The Mott formula and the degenerate Pisarenko relation for a heavily doped contact layer

CONVENTIONS

The elementary charge is e > 0. A carrier has charge q, and q = −e for electrons. E is the carrier energy measured from the band edge into the band, and μ is the chemical potential measured from the same edge. T is the absolute temperature, h is Planck's constant and ħ = h/(2π).

The electrochemical potential is μ̄ = μ + qφ, where φ is the electrostatic potential. Voltage means μ̄/q. The driving field along x is ℰ = −(1/q) dμ̄/dx, and the Seebeck coefficient S is defined at zero current by ℰ = S dT/dx.

Three abbreviations recur:
x̂ = (E − μ)/(kB T), the energy in thermal units,
η = μ/(kB T), the reduced chemical potential,
t = kB T/E_F, the reduced temperature.
Here E_F is the value of μ at T = 0 for the same carrier density n.

PROBLEM 1. FROM THE BOLTZMANN EQUATION TO S

A uniform, isotropic conductor carries small gradients along x. Collisions are described by a relaxation time τ(E). Express S through an energy-resolved conductivity Σ(E).

Solution

In steady state the distribution f obeys

v_x ∂f/∂x + (F/ħ) ∂f/∂k_x = −(f − f₀)/τ,

where F = −q dφ/dx is the electric force and f₀ = 1/(exp x̂ + 1) is the local Fermi function. To first order in the gradients, f may be replaced by f₀ on the left.

Both μ and T depend on position, so the chain rule gives

∂f₀/∂x = (−∂f₀/∂E) [dμ/dx + ((E − μ)/T) dT/dx].

The force term follows from ∂E/∂k_x = ħv_x and equals F v_x ∂f₀/∂E. Since F − dμ/dx = qℰ, the two terms combine to

f − f₀ = τ v_x (−∂f₀/∂E) [qℰ − ((E − μ)/T) dT/dx].

Let g(E) be the density of states per volume, spin included. The current density sums q v_x (f − f₀) over all states. The part f₀ drops out because it is even in v_x. Define

Σ(E) = q² τ(E) ⟨v_x²⟩ g(E),

where the brackets denote the average over directions at fixed E. Then

j = ∫ Σ(E) (−∂f₀/∂E) [ℰ − ((E − μ)/(qT)) dT/dx] dE.

At uniform temperature this gives the conductivity σ = ∫ Σ (−∂f₀/∂E) dE. Setting j = 0 gives

S = (1/(qT)) ∫ Σ (E − μ)(−∂f₀/∂E) dE / ∫ Σ (−∂f₀/∂E) dE.

S is therefore the mean of E − μ, weighted by each energy's share in the conductivity, divided by qT. States above μ and states below μ contribute with opposite signs.

PROBLEM 2. THE THERMAL WINDOW

In thermal units the weight in Problem 1 is −∂f₀/∂E = w(x̂)/(kB T), with w(x̂) = 1/(4 cosh²(x̂/2)). Find the moments M₀, M₂ and M₄, where M_j is the integral of x̂^j w(x̂) over the whole real line.

Solution

The function w is even, so its odd moments vanish. Because w = −df₀/dx̂ and f₀ falls from 1 to 0, M₀ = 1.

For x̂ > 0 the window has the expansion

w(x̂) = e^(−x̂)/(1 + e^(−x̂))² = Σ_s (−1)^(s−1) s e^(−s x̂), s = 1, 2, 3, …

The integral of x̂^(2k) e^(−s x̂) from 0 to ∞ is (2k)!/s^(2k+1). Counting both halves of the line,

M_2k = 2 (2k)! Σ_s (−1)^(s−1)/s^(2k) = 2 (2k)! (1 − 2^(1−2k)) ζ(2k),

where ζ is the Riemann zeta function. With ζ(2) = π²/6 and ζ(4) = π⁴/90,

M₂ = π²/3 = 3.29,
M₄ = 7π⁴/15 = 45.5.

The root-mean-square half-width of the window is √M₂ kB T, or 1.81 kB T.

PROBLEM 3. THE MOTT FORMULA

Let the conductor be degenerate, η ≫ 1. Let Σ(E) be smooth near μ, with Σ(μ) > 0 and Σ′(μ) ≠ 0, let it vary on the energy scale μ, and let it grow no faster than a power of E. Find S to leading order in T.

Solution

In thermal units the result of Problem 1 reads

S = (kB/q) ∫ Σ x̂ w dx̂ / ∫ Σ w dx̂.

The integrals start at the band edge, x̂ = −η. Since w(x̂) < e^(−|x̂|), the region |x̂| > η/2 contributes terms that carry at least a factor e^(−η/2), multiplied by powers of η. They are smaller than every power of 1/η as η → ∞. In the inner region Σ can be replaced by its Taylor polynomial about μ, and the limits can then be moved to ±∞ at the same exponentially small cost.

Odd moments vanish, which leaves

∫ Σ x̂ w dx̂ = M₂ kB T Σ′(μ) + (M₄/6)(kB T)³ Σ‴(μ) + …
∫ Σ w dx̂ = Σ(μ) + (M₂/2)(kB T)² Σ″(μ) + …

The leading terms give the Mott formula

S = (π² kB² T/(3q)) · d ln Σ/dE, taken at E = μ.

Σ varies on the scale μ, so the next terms are smaller by a factor of order (kB T/μ)². Problem 6 shows that for a parabolic band μ differs from E_F by a relative amount of order t². To leading order the derivative may therefore be taken at E_F.

A constant factor in Σ cancels in the logarithmic derivative. The magnitude of τ thus has no influence on S at this order, whereas its energy dependence does.

PROBLEM 4. A PARABOLIC BAND WITH POWER-LAW SCATTERING

The band is a single spherical valley, E = ħ²k²/(2m*), with two spin states. The relaxation time is τ = τ₁ (E/E₁)^r, with constants τ₁ and E₁ and r > −3/2. Find Σ(E) and S.

Solution

The number of states per volume below energy E is

N(E) = k³/(3π²) = (2m*E)^(3/2)/(3π²ħ³).

It grows as E^(3/2), so the density of states is g = dN/dE = 3N/(2E). The speed obeys v² = 2E/m*, and averaging over directions gives ⟨v_x²⟩ = v²/3 = 2E/(3m*). The product is

⟨v_x²⟩ g = (2E/(3m*)) · (3N/(2E)) = N(E)/m*.

Hence Σ(E) = q² τ(E) N(E)/m*. At T = 0 the window selects E = E_F, where N(E_F) = n, and the Drude result σ = nq²τ(E_F)/m* follows.

The energy dependence is Σ ∝ E^p with

p = r + 3/2,

and therefore d ln Σ/dE = p/E. The Mott formula becomes

S = π² kB² T (r + 3/2)/(3 q E_F).

In this model electrons have S < 0 and holes have S > 0, because p > 0.

PROBLEM 5. THE DEGENERATE PISARENKO RELATION

Take r = −1/2 and eliminate E_F in favour of the carrier density n.

Solution

With r = −1/2 the mean free path vτ does not depend on energy, since v ∝ E^(1/2). Then p = 1, and

S = π² kB² T/(3 q E_F).

The condition N(E_F) = n gives

E_F = ħ²(3π²n)^(2/3)/(2m*).

To bring in h, use ħ² = h²/(4π²) and (3π²n)^(2/3) = π² (3n/π)^(2/3). The second identity holds because (π³)^(2/3) = π². Thus

E_F = (h²/(8m*)) (3n/π)^(2/3).

Substitution gives the degenerate Pisarenko relation

S = (8π² kB² m* T/(3 q h²)) (π/(3n))^(2/3).

At fixed m* and T, |S| falls as n^(−2/3). Doubling the carrier density multiplies |S| by 0.630. For another exponent r, the right-hand side acquires the factor r + 3/2.

PROBLEM 6. THE FIRST CORRECTION

Keep n fixed as T changes. Find the relative correction of order t² to the result of Problem 4, and evaluate it for r = −1/2.

Solution

Two effects enter at this order: the next terms of the window expansion, and the shift of μ away from E_F.

Step 1, the window. For Σ ∝ E^p, the two expansions of Problem 3 give

S = (kB/q)(π²p/(3η)) · [1 + 7π²(p − 1)(p − 2)/(30η²)] / [1 + π²p(p − 1)/(6η²)].

To order 1/η² the quotient of the brackets is 1 + a/η², with

a = π²(p − 1)[7(p − 2) − 5p]/30 = π²(p − 1)(p − 7)/15.

Step 2, the chemical potential. The density is n = ∫ g f₀ dE. Integration by parts turns this into n = ∫ N(E)(−∂f₀/∂E) dE, since N vanishes at the band edge and f₀ vanishes at high energy. With N ∝ E^(3/2), the window expansion yields

E_F^(3/2) = μ^(3/2) [1 + π²/(8η²) + …].

Raising both sides to the power 2/3 gives E_F = μ[1 + π²/(12η²) + …]. To this order 1/η may be replaced by t inside the bracket, so

μ = E_F (1 − π²t²/12 + …),
1/η = t (1 + π²t²/12 + …).

Step 3, combination. Let S₀ be the leading result of Problem 4. Then

S = S₀ [1 + π² C t² + …], C = 1/12 + (p − 1)(p − 7)/15.

For r = −1/2 the second part of C vanishes, because p = 1. The correction is then the shift of μ alone:

S = S₀ (1 + π²t²/12 + …).

The Pisarenko relation thus underestimates |S| at this order. For r = 3/2, where p = 3, the coefficient is C = −9/20, and the leading formula overestimates |S|.

For r = −1/2 the correction can be estimated from S itself. The leading result is |S₀| = (π²/3)(kB/e)t, so t = 3e|S₀|/(π²kB), and

π²t²/12 = (3/(4π²)) (e|S₀|/kB)².

This form needs neither m* nor n.

PROBLEM 7. A HEAVILY DOPED CONTACT LAYER AT HIGH TEMPERATURE

A model n-type semiconductor contact layer operates at 500 K. Its parameters are assumed: a carrier density of 2 × 10²⁰ cm⁻³ that does not change with temperature, one spherical parabolic valley with m* = 0.3 mₑ (mₑ is the free-electron mass), and r = −1/2. Find E_F, check degeneracy, and compute S. Then compare the result with the full Fermi integrals of the same model.

Solution

The density gives

E_F = (h²/(8m*)) (3n/π)^(2/3) = 0.416 eV.

The thermal energy is kB T = 0.0431 eV, so t = 0.104. The expansion parameter is t² = 0.0107.

With q = −e, the Pisarenko relation gives

S₀ = −29.4 µV/K.

The first correction raises |S| by the fraction π²t²/12, which is 0.884 %.

For the comparison, η is found from the density without expansion. In thermal units, the condition n = ∫ g f₀ dE reads

t^(−3/2) = (3/2) ∫ y^(1/2)/(exp(y − η) + 1) dy, y from 0 to ∞.

Its solution is η = 9.56, while E_F/(kB T) = 9.65. As Problem 6 predicts, μ lies below E_F.

With Σ ∝ E, the ratio of integrals from Problem 3 becomes

S = −(kB/e) ∫ x̂(η + x̂) w dx̂ / ∫ (η + x̂) w dx̂, x̂ from −η to ∞.

Numerical integration gives S = −29.6 µV/K. Its magnitude exceeds that of S₀ by 0.882 %, in agreement with the correction to within one part in fifty of its value.

The two curves of |S| against carrier density nearly coincide at the density of the layer, marked by the vertical line, but towards low density the Pisarenko relation rises far above the full Fermi integrals. Both are drawn for T = 500 K, m* = 0.3 mₑ and r = −1/2.

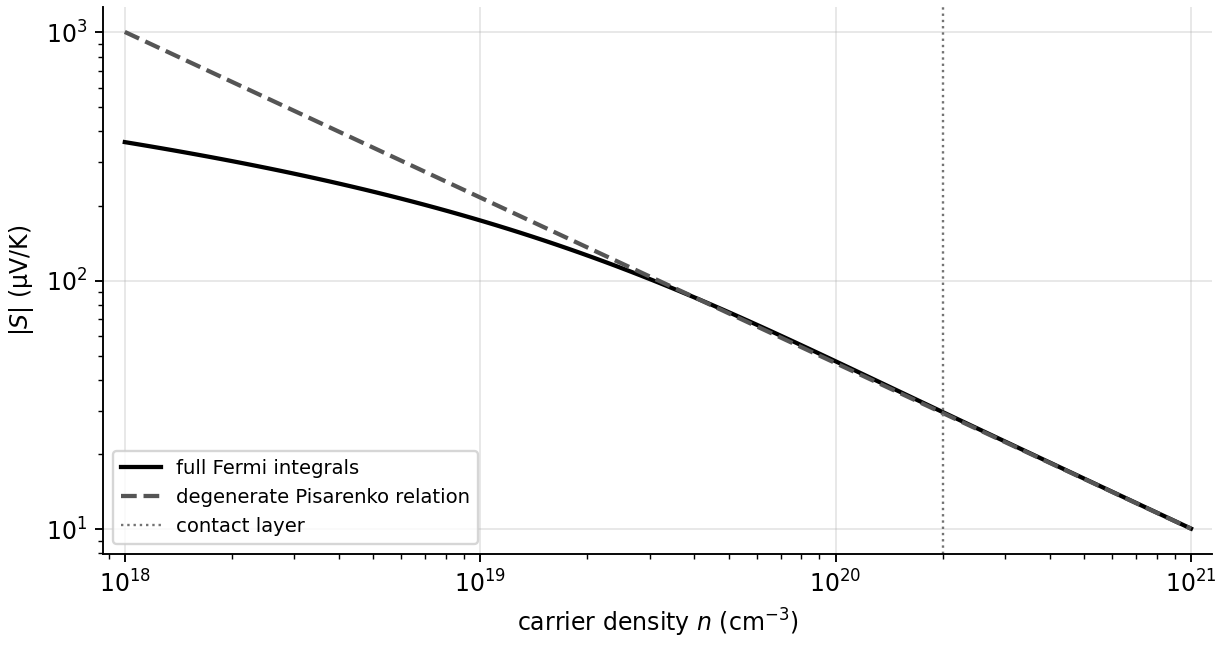

PROBLEM 8. VOLTAGE AND DOPING TARGET

(a) One end of the layer is at 450 K and the other at 550 K. No current flows. Find the voltage of the hot end relative to the cold end.

(b) At 500 K a design calls for |S| = 20.0 µV/K. Find the carrier density, keeping the assumed m* and r.

Solution

(a) The definition of ℰ gives dV/dx = −ℰ = −S dT/dx, where V = μ̄/q. Integration along the layer gives

V_hot − V_cold = −∫ S dT, from T_cold to T_hot.

At fixed n the Pisarenko relation makes S proportional to T. The integral then equals S at the mean temperature times the temperature difference:

V_hot − V_cold = −S₀(T_mean)(T_hot − T_cold).

The mean temperature is 500 K, so the value of S₀ from Problem 7 applies. The result is 2.94 mV. The hot end is positive, because S is negative for electrons.

This is the difference of μ̄/q between the two ends of the layer. Leads that themselves span a temperature difference add their own integral of S.

(b) Solving the Pisarenko relation for n gives

n = (π/3) [8π² kB² m* T/(3 e h² |S|)]^(3/2).

The required density is 3.56 × 10²⁰ cm⁻³, higher than in Problem 7 by a factor of 1.78. The same factor follows from the scaling n ∝ |S|^(−3/2).

The last formula of Problem 6 gives the correction directly from the target: (3/(4π²))(e|S|/kB)² = 0.409 %. It is smaller than in Problem 7, because the higher density raises E_F and lowers t.